Uniform electrons and positive ions attract each other, so what stops electrostatics alone from shrinking the crystal to nothing? In the simple cubic model below, each cell of edge $L$ holds one ion of charge $Z$ and $Z$ evenly spread electrons. The ions repel as point charges, but the attraction on an electron at distance $r$ is softened to $-Z\,\mathrm{erf}(r/a)/r$, with $a$ fixed. Along each row of arrows, the push reverses at the heavy line.

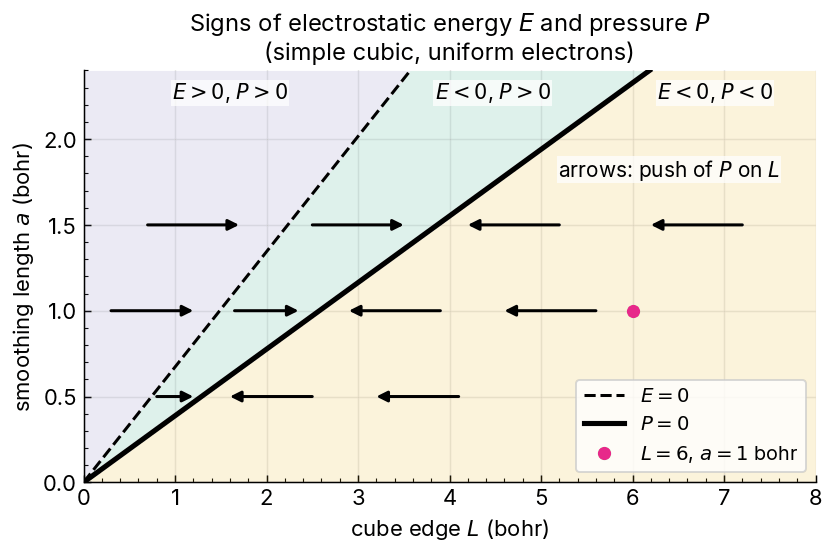

**Claim.** For every $a>0$ there is exactly one edge with zero pressure. It is stable against changes of volume, and the energy there is negative.

**Proof.** In hartree atomic units, point ions in a uniform electron background have energy $-mZ^2/(2L)$ per cell, with $m=2.837$ for this lattice. Softening removes the attraction $Z\,\mathrm{erfc}(r/a)/r$, whose integral over all space is $\pi Za^2$. Multiplied by the electron density $Z/L^3$, this gives the energy lost:

$$E(L)=Z^2\left(-\frac{m}{2L}+\frac{\pi a^2}{L^3}\right).$$

With $P=-dE/d(L^3)$,

$$P=\frac{Z^2}{3L^4}\left(\frac{3\pi a^2}{L^2}-\frac m2\right).$$

The bracket falls steadily as $L$ grows, from positive to negative, so it vanishes once, at $L_P$. A smaller cell is pushed outwards and a larger one is pulled inwards, which makes $L_P$ stable. There the positive term in $E$ is exactly one third of the negative term in magnitude, so $E<0$. $\blacksquare$

**Test.** The energy itself vanishes where $\pi a^2/L^2=m/2$, at an edge $L_E$. Comparing the two conditions gives

$$L_P=\sqrt3\,L_E .$$

The charge, the smoothing length and even the lattice constant $m$ have dropped out; only the powers $1/L$ and $1/L^3$ matter. At the top edge of the figure the dashed line leaves at about 3.6 bohr and the heavy line at about 6.2 bohr. Their ratio is 1.72, against $\sqrt3=1.73$. The row at $a=1.5$ bohr offers a second check.

The green wedge is therefore required by the proof: between $L_E$ and $L_P$ the cell has negative energy and still pushes outwards, because its energy can fall further.

Now start at the magenta dot and follow its row to the edge where the arrows meet. Cube the ratio of the two edges: the volume has shrunk by a factor of about twelve. Kinetic energy and exchange-correlation are absent here, so this is the resting point of the electrostatic part, not the equilibrium size of a real crystal.

Finally, follow the heavy line down to the origin. As $a\to0$ the resting edge shrinks in proportion, since $a$ is the only length available to set it. With point-like attraction the $1/L^3$ term is gone, and nothing in this energy halts the collapse.